# Reading a scaled plot: from voltage loss to field drop

A superjunction holds off voltage with alternating n and p pillars, of width $w$ and length $L$. The figure comes from an electrostatic model of fully depleted pillars. Breakdown is set by a cap on the local field, and the doping imbalance $\delta$ is split evenly between n and p.

**1. Match the markers.** Each marker in (a) reappears in (b), in the same order within its colour. Find the last blue square in both panels.

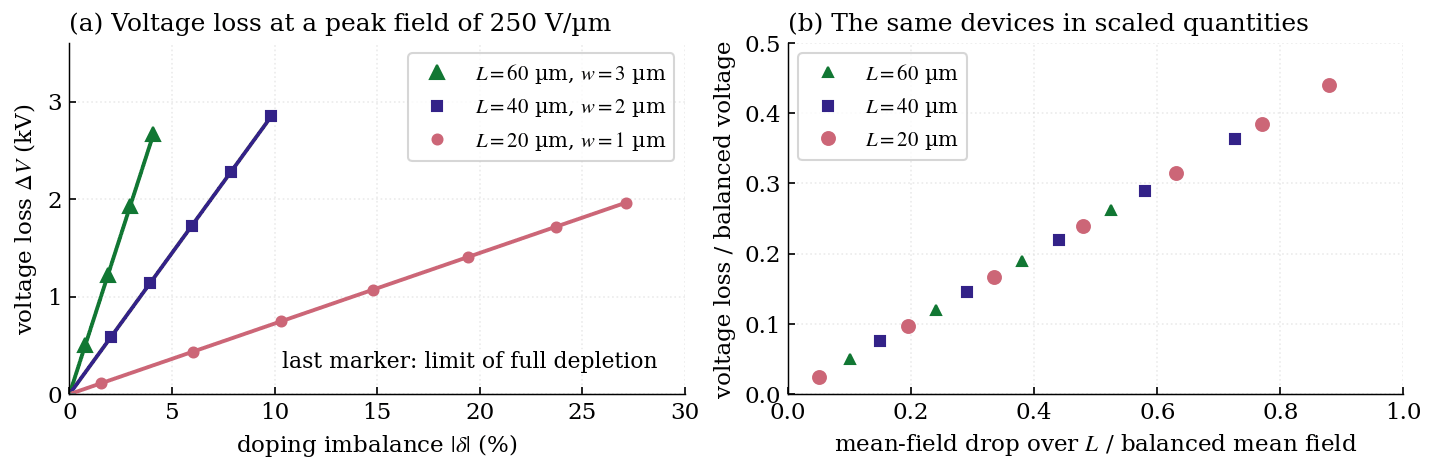

**2. Undo the vertical scaling.** That square's height is about 2.85 kV in (a) and 0.36 in (b). Dividing gives the balanced device's voltage, about 7.9 kV. Over 40 µm, that is a mean field of roughly 200 V/µm.

**3. Undo the horizontal scaling.** Multiply this field by the square's horizontal position in (b). You now have the difference in mean field between the two ends of the device, in V/µm, starting from a loss in kV.

**4. Interpret the slope.** In (b), divide any marker's height by its horizontal position, then try another colour. The ratio stays the same because the net charge makes the mean field fall linearly along $L$. The cap pins the high end, only the low end sinks, and the voltage follows the average of the two.